# How much does a scan learn about its own lamp?

A simulated reflectance scan of a hafnium oxide film on silicon records $\ln R$ at 71 wavelengths, each with noise 0.003. The lamp also drifts, adding an unknown offset, slope and curvature across the spectrum. Before the scan, each has a Gaussian prior, a range of plausible values. The covariance $C$ describes how noise and drift together scatter the data for a fixed film. From its principal standard deviations you can estimate something not drawn: how far the scan shrinks the set of plausible drifts, if the film is known.

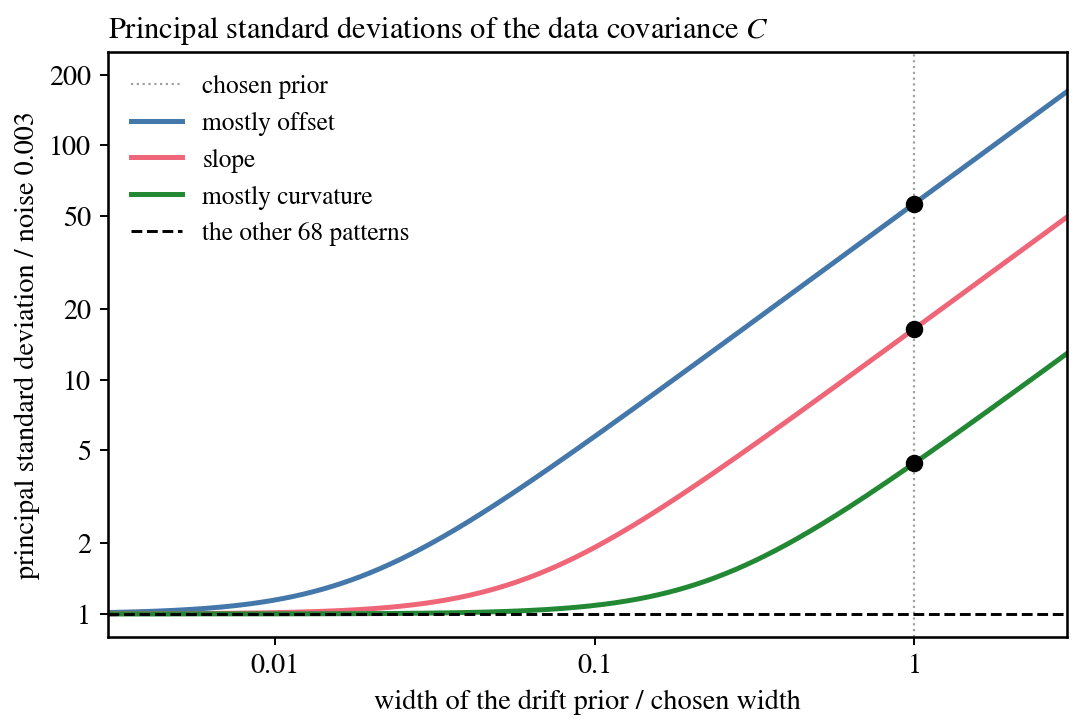

## Reading one dot

**Green dot: a drift hidden in the noise.** Its height is about 4.4 noise units. Variances add, so drift alone supplies $\sqrt{4.4^2-1}\approx4.3$. This belongs to a pattern spread over all 71 wavelengths. The typical (rms) drift at one wavelength is therefore $4.3/\sqrt{71}\approx0.5$ noise units. No single point would reveal it, but the whole pattern does.

**Green dot again: height as learning.** Let $s$ be the prior width of the drift along one pattern, in noise units. The height is then $h=\sqrt{1+s^2}$. Measuring the pattern with unit noise adds 1 to the prior's inverse variance $1/s^2$, so the width left afterwards is

$$\frac{1}{\sqrt{1/s^2+1}}=\frac{s}{h}.$$

The scan divides the prior width by the height of the dot. For the green pattern, about 23% remains.

## Combining all three

**Dotted vertical line: the estimate.** Read the blue and salmon dots too. The three patterns are independent, so the volume of plausible drifts shrinks by the product of the three heights. Your product should be near 4000. Since $2^{12}=4096$, the scan supplies about 12 bits of information about the lamp: as much as 12 yes-or-no answers, each halving the possibilities.

**Dashed line: no contribution.** The other 68 patterns have height 1. They contain only noise, and multiplying by 1 changes nothing, however many there are.

**Right edge: more bits, no sharper answer.** Follow the curves from the dotted line to a prior three times as wide. Each height grows almost threefold, so the product grows by nearly $3^3=27$, which is between 4 and 5 extra bits. Yet $s$ has tripled as well, so the remaining width $s/h$ hardly moves: it is already close to one noise unit. The extra bits only remove the extra ignorance that the wider prior put in.